The triangular-voltage-sweep peak of dilute mobile ions and its response to changed conditions

1. Model and conventions

An oxide film of thickness d and permittivity ε = κε₀ lies between a gate at x = 0 and silicon at x = d. Its capacitance per area is C_ox = ε/d. Both electrodes are treated as ideal conductors, so that no voltage is dropped in the silicon. The internal oxide voltage is V = φ(0) − φ(d), where φ is the electrostatic potential. It differs from the applied gate voltage V_G by a constant contact potential V₀, with V = V_G − V₀. A triangular sweep consists of a rising and a falling ramp. On each of them dV/dt = a is constant, and a is positive on the rising ramp. Current densities count as positive when they flow from the external circuit into the gate.

The film holds N ions per area, each of charge +q, where q is the elementary charge. Their total charge per area is Qm = qN. The temperature T is uniform, and k is the Boltzmann constant. Four premises define the model.

(i) The electrodes block the ions, and no electrons or holes cross the film, so Qm is constant.

(ii) The oxide has no traps and no other charge. The ions form an ideal gas in the laterally averaged potential φ(x), with a uniform diffusion coefficient D and the Einstein mobility qD/kT.

(iii) The ions are dilute: their own field is left out of the force that acts on them.

(iv) The ions are in quasi-equilibrium: at each instant they have the equilibrium distribution that belongs to the present value of V.

Section 4 expresses the last two premises through two dimensionless parameters. We use the reduced position s = x/d, the reduced voltage u = qV/kT, and the distribution p(s) = n d/N, where n is the number of ions per volume. The integral of p from s = 0 to 1 is one.

2. The gate current follows the centroid of the ions

Let Q_G be the charge per area on the gate. By Gauss's law, the field at depth x is Q_G plus the ionic charge between 0 and x, divided by ε. Integrating this field across the film gives

C_ox V = Q_G + Qm(1 − ξ),  with ξ = ∫₀¹ s p(s) ds.  (1)

The centroid ξ is 0 when all the ions are at the gate and 1 when all are at the silicon. No charge crosses the film, so the current in the external circuit is dQ_G/dt. From (1),

dQ_G/dt = J_ox + J,  with J_ox = C_ox a and J = Qm dξ/dt.  (2)

The first term is the constant charging current of the capacitor. The second is the ionic current J, which stands on this baseline and is the subject of what follows.

On a ramp, dξ/dt = a dξ/dV. The area under J, plotted against V, between two voltages is therefore

∫ J dV = a Qm (ξ_end − ξ_start),  (3)

where "start" and "end" denote the lower and upper limits of the integral. We take areas in the direction of increasing V on both ramps, so that they carry the sign of J. Premises (iii) and (iv) were not used in (1) to (3).

3. Height, width and area of the peak

For dilute ions the potential is linear, φ = φ(0) − Vs. In quasi-equilibrium the Boltzmann distribution then gives

p(s) = u exp(us)/[exp(u) − 1].  (4)

A positive V pushes the ions toward the silicon. The centroid of (4) is

ξ(u) = 1/[1 − exp(−u)] − 1/u.  (5)

It obeys ξ(−u) = 1 − ξ(u), passes through 1/2 at u = 0, and tends to 0 and 1 for large negative and positive u.

With Z = ∫₀¹ exp(us) ds, the centroid is d(ln Z)/du, and a second derivative gives the variance of the position:

f(u) = dξ/du = ⟨s²⟩ − ⟨s⟩² = 1/u² − 1/[4 sinh²(u/2)].  (6)

Since du/dt = qa/kT, equation (2) becomes

J(V) = (q Qm a/kT) f(qV/kT).  (7)

The ionic current is thus proportional to the variance of the ion cloud. The function f is even, and its derivative is

df/du = (1/4)[cosh(u/2)/sinh³(u/2) − 8/u³].

This is negative for u > 0 by Lazarević's inequality, (sinh b/b)³ > cosh b for real b ≠ 0. Hence (7) is a single symmetric peak centred at V = 0, that is, at V_G = V₀. There the ions are spread uniformly, and the variance of a uniform distribution on the unit interval is 1/3 − 1/4 = 1/12. A complete sweep, from large negative to large positive V, takes ξ from 0 to 1. The height J₀ and the total area A are

J₀ = q Qm a/(12 kT),  A = a Qm.  (8)

The current falls to half its height where f(u) = 1/24. The positive root is u_h = 4.161, so the full width at half maximum is

ΔV = 2u_h kT/q = 8.32 kT/q.  (9)

For |u| ≫ 1 the second term of (6) decays exponentially, which leaves the wings

J → Qm a kT/(qV²).  (10)

For ions of charge zq, with z a positive or negative integer, the same derivation holds with u replaced by zu and Qm by zqN. It gives J = (z²q²Na/kT) f(zu), and therefore

J₀ = z²q²Na/(12 kT),  ΔV = 2u_h kT/(|z|q),  A = |z|qNa.  (11)

4. The range of validity

At a given V, the ions' own field has zero mean over the film and changes monotonically by Qm/ε from one side to the other. Its magnitude is therefore at most Qm/ε, and it changes the potential by at most Qm/C_ox. Premise (iii) requires the corresponding energy to be small against kT:

λ = q Qm/(C_ox kT) ≪ 1.  (12)

For premise (iv), consider relaxation at fixed u. Drift and diffusion give

∂p/∂t = (D/d²) ∂/∂s (∂p/∂s − up),

with ∂p/∂s − up = 0 at both walls. Besides the stationary solution (4), this problem has the modes

exp(us/2) [cos(mπs) + (u/(2mπ)) sin(mπs)],  m = 1, 2, 3, …

Substitution shows that they decay at the rates (D/d²)(m²π² + u²/4). The longest relaxation time is τ = d²/(π²D), reached at u = 0. The ramp changes u by one in a time kT/(q|a|), so quasi-equilibrium requires

η = q|a|τ/kT = q|a|d²/(π²D kT) ≪ 1.  (13)

Equations (7) to (11) hold under premises (i) and (ii) in the limit of small λ and η. For ions of charge zq the two parameters are λ = z²q²N/(C_ox kT) and η = |z|q|a|τ/kT.

5. The question

An oxide on silicon contains sodium ions, Na⁺, at N = 10⁹ cm⁻². It is held at 300 °C and swept at a = 20 mV/s. As assumed parameters of a model oxide, take d = 100 nm, κ = 4 and D = 10⁻⁹ cm²/s, with D the same at both temperatures used below. These three parameters do not appear in J₀, ΔV or A. They do enter J_ox, λ and η, so those values, and the self-field corrections found from λ, belong to the model.

In this reference state T = 573.15 K, kT/q = 49.4 mV and Qm = 1.60 × 10⁻¹⁰ C/cm². Equations (8) and (9) give a peak of height 5.41 pA/cm², width 411 mV and area 3.20 pA·V/cm². The baseline is J_ox = 0.708 nA/cm². The two parameters are λ = 0.0916 and η = 0.00410.

Each of the following changes is made separately, starting from the reference state. Predict the sign and size of its effect on the peak, first by reasoning and then by calculation.

(a) The ramp rate is doubled. Alternatively, the ramp is reversed.

(b) The temperature is lowered to 200 °C.

(c) The oxide is made twice as thick, with the same N.

(d) The sodium is replaced by half as many ions of charge +2q. Alternatively, it is replaced by the same number of ions of charge −q. The value of D is kept.

(e) The sodium content is multiplied by 100.

(f) The sweep is confined to the range from −V₁ to +V₁, with V₁ = 0.5 V.

6. Answers by reasoning

Two ideas organize the answers. The area counts the charge that is carried across the film, multiplied by the ramp rate. The width is set by the voltage at which the electrical energy of an ion across the film becomes comparable with kT. For a fixed shape, the height varies as the area divided by the width.

(a) In quasi-equilibrium the position of the cloud depends on V and not on how fast V was reached. At twice the rate, the same displacement takes half the time. The current doubles at each voltage, so height and area double and the width stays the same. The baseline doubles too, and the peak gains nothing relative to it. On the reversed ramp the cloud passes through the same states in the opposite order. The peak changes sign and keeps its position and width.

(b) Voltage and temperature enter the distribution (4) through the ratio u = qV/kT, so at a lower temperature a smaller voltage suffices to collect the ions at one wall. The peak narrows in proportion to T, here by 17.4 %. The charge transferred and the ramp rate are unchanged, so the area is unchanged. The height must then rise as 1/T, here by 21.1 %.

The wings respond with the opposite sign. At a large voltage the ions form an exponential layer at one wall, of mean thickness d·kT/(q|V|). The current there comes from the further compression of this layer. A colder layer is thinner and has less distance left to travel, so the wing current falls in proportion to T, as (10) states.

(c) At a given voltage, a film of twice the thickness has half the field over twice the distance. The energy difference qV between the walls is the same, and so is the distribution in s. The induced charge in (1) depends on the fractional position and not on the distance in nanometres. Height, width and area are therefore unchanged in the dilute limit. The baseline halves, so the peak doubles relative to it. Indeed, (2), (8) and (12) give

J₀/J_ox = λ/12.  (14)

A peak that meets the dilute condition is thus small against its baseline. In the reference state the ratio is 0.763 %. Doubling d doubles λ and multiplies η by four.

(d) Half as many doubly charged ions carry the same total charge, so the area is the same. Each ion gains twice the energy from a given voltage, so the width halves and the height doubles. Negative ions move toward the gate on a rising ramp, opposite to the sodium. Both the charge and the velocity change sign, and their product does not. The peak is the same as that of the sodium, including its sign.

(e) Proportionality to Qm suggests a peak 100 times as high and 100 times as large in area. The prediction for the area stands, because (3) does not require dilute ions, and a large enough applied field overcomes their bounded self-field. The prediction for the height needs a correction, because λ rises to 9.16 and (12) is no longer met.

Two effects compete. Mutual repulsion pushes the ions toward both walls, which increases the variance and with it the response. On the other hand, a displaced cloud produces a field that opposes the displacement. To find which effect wins, we work to first order in λ. In equilibrium w = ln p equals −qφ/kT plus a constant, and Poisson's equation reads

d²w/ds² = λp = λ exp(w),  with w(1) − w(0) = u.  (15)

Put y = s − 1/2. At u = 0, a uniform source in (15) gives p = 1 + λ(y²/2 − 1/24). The variance becomes 1/12 + λ/360, a relative gain of λ/30.

A small voltage adds the term uy to p. By (15), this term adds λu(y³/6 − y/24) to w, where the constants are chosen so that the addition vanishes at both walls and leaves V unchanged. Multiplying by y and integrating gives a centroid shift of −λu/720. Against the dilute shift u/12, this is a relative loss of λ/60.

The spreading wins by a factor of two. The current at V = 0 is multiplied by 1 + λ/30 − λ/60 = 1 + λ/60, so at first it grows faster than in proportion to N.

(f) Narrowing the range leaves J(V) unchanged inside it, provided the ions are in equilibrium when the ramp starts. Some area is lost in the wings. At each end of the sweep the centroid stays short of the wall by the layer thickness found in (b), a fraction kT/(qV₁) of the film when qV₁ ≫ kT. The two ends together should cost a fraction 2kT/(qV₁) of the area, here 19.8 %.

7. Answers by calculation

Cases (a) to (d) follow from (11), with J_ox from (2) and with λ and η from Section 4. In the table J₀ is in pA/cm², ΔV in mV, A in pA·V/cm² and J_ox in nA/cm².

Case | J₀ | ΔV | A | J_ox | λ | η
Reference | 5.41 | 411 | 3.20 | 0.708 | 0.0916 | 0.0041
(a) Rate doubled | 10.8 | 411 | 6.41 | 1.42 | 0.0916 | 0.0082
(a) Ramp reversed | −5.41 | 411 | −3.20 | −0.708 | 0.0916 | 0.0041
(b) Cooled | 6.55 | 339 | 3.20 | 0.708 | 0.111 | 0.0050
(c) Thickness doubled | 5.41 | 411 | 3.20 | 0.354 | 0.183 | 0.016
(d) Charge +2q, N/2 ions | 10.8 | 206 | 3.20 | 0.708 | 0.183 | 0.0082
(d) Charge −q, N ions | 5.41 | 411 | 3.20 | 0.708 | 0.0916 | 0.0041

Doubling the rate and doubling the ionic charge at fixed Qm give the same height. The width and the area tell the two changes apart.

For the wings in case (b), we evaluate (7) at V = 0.5 V. Cooling lowers the current there from 0.630 to 0.522 pA/cm². This is a fall of 17.2 %, to be compared with the 17.4 % predicted from (10). Since the centre rises and the wings fall, the warm and cold curves must cross. Equating the two expressions (7) gives a crossing at |V| = 171 mV, where the change of temperature leaves the current as it was.

Evaluating (7), and its form for ions of charge zq, across the sweep gives the whole peak, plotted here for the reference state at 300 °C and 20 mV/s and for three of the changes, each made separately. The curve for 200 °C lies above the reference between the marked crossings at ±171 mV and below it in the wings. The doubled rate and the doubly charged ions both give twice the reference height, but the first keeps the width and doubles the area, while the second halves the width and keeps the area.

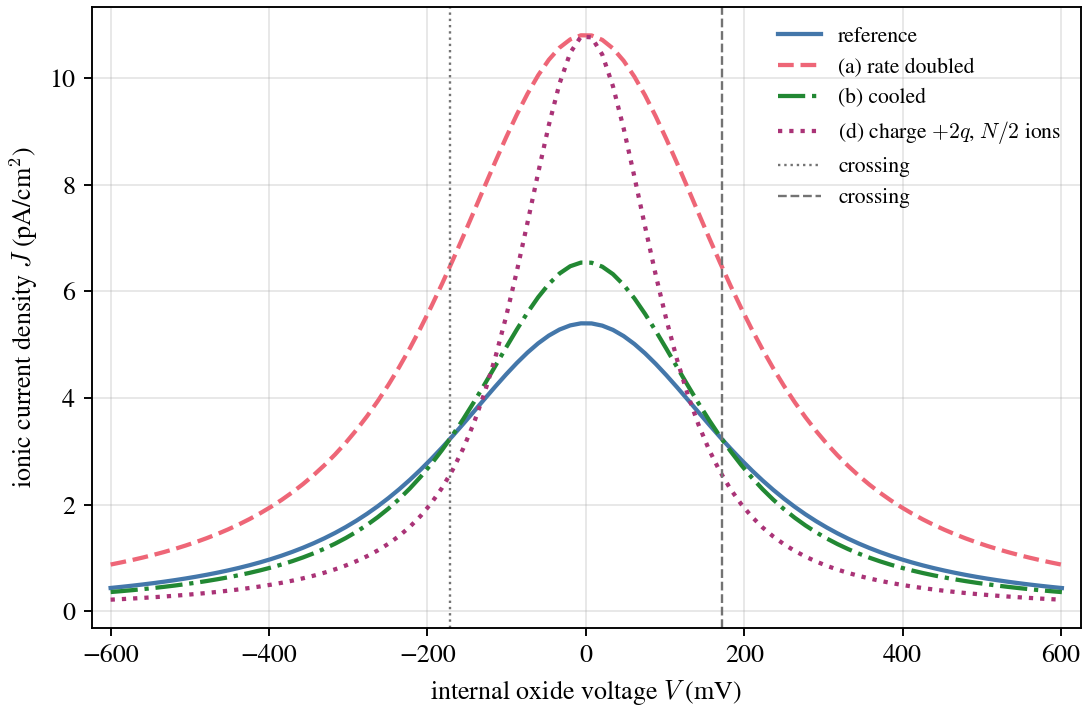

Case (e) requires the solution of (15) at finite λ. Near u = 0 it is

p(s) = (8θ²/λ)/cos²[2θ(s − 1/2 + δ)],  (16)

as two differentiations of ln p confirm. The constant δ displaces the profile, and θ is fixed by the normalization

4θ[tan(θ + 2θδ) + tan(θ − 2θδ)] = λ.

This condition is even in δ. To first order in δ it therefore reduces to

8θ tan θ = λ,  with 0 < θ < π/2.  (17)

To the same order, (16) gives the reduced voltage and the slope of w at the gate:

u = w(1) − w(0) = λδ,
dw/ds at s = 0 equals −λ/2 + 8θ²δ/cos²θ.

This slope is the reduced field at the gate, qQ_G/(C_ox kT), which by (1) equals u − λ(1 − ξ). Differentiating both forms with respect to u and using (17), we obtain

1 + λ dξ/du = 8θ²/(λ cos²θ) = 2θ/sin 2θ.

The ionic current at zero oxide voltage is then

J(0) = g · q Qm a/(12 kT),  with g = (12/λ)(2θ/sin 2θ − 1).  (18)

For small θ, equation (17) gives λ = 8θ²(1 + θ²/3 + …), and 2θ/sin 2θ − 1 = (2θ²/3)(1 + 7θ²/15 + …). Hence g = 1 + 2θ²/15 + … = 1 + λ/60 + …, in agreement with the reasoning of Section 6.

With λ = 9.16, the root of (17) is θ = 0.903, and g = 1.123. The first-order estimate, 1.153, has the right sign and overstates the correction. The current at V = 0 is 607 pA/cm², where simple proportionality would give 541 pA/cm². Multiplying the sodium content by 100 thus multiplies this current by 112. The area is multiplied by 100 and becomes 320 pA·V/cm².

Equation (18) also measures the effect of premise (iii) on the tabulated heights. In the reference state the self-field raises the current at V = 0 by 0.15 %. At the doubled λ of the thicker film, or of the doubly charged ions, it raises that current by 0.30 %. The response to thickness in case (c), which vanishes in the dilute limit, is therefore a rise of 0.15 % when the self-field is kept.

For case (f), put u₁ = qV₁/kT. Equations (3) and (5) give the fraction of the total area that lies inside the sweep:

A₁/A = ξ(u₁) − ξ(−u₁) = coth(u₁/2) − 2/u₁.  (19)

Here u₁ = 10.1, and the fraction is 0.803. The recorded area is A₁ = 2.57 pA·V/cm². The loss of 19.7 % agrees with the estimate 2/u₁. If A₁ were read as the total area, the sodium content would come out as 8.03 × 10⁸ cm⁻². Because the wings fall as 1/V², the loss shrinks in inverse proportion to V₁. To collect a fraction 0.99 of the area, (19) requires V₁ = 9.88 V.

8. What the peak determines

For dilute ions in quasi-equilibrium, the three quantities in (11) are linked by

J₀ΔV/A = u_h/6 = 0.694,  (20)

whatever the values of N, z, a, T and d. The peak therefore supplies two independent numbers besides its position. At a known temperature the width gives the magnitude of the ionic charge, |z| = 2u_h kT/(qΔV). At a known ramp rate the total area then gives the number of ions per area, N = A/(|z|qa). Since (11) is even in z and contains neither D nor the ionic mass, positive and negative species with the same |z| and N give the same peak.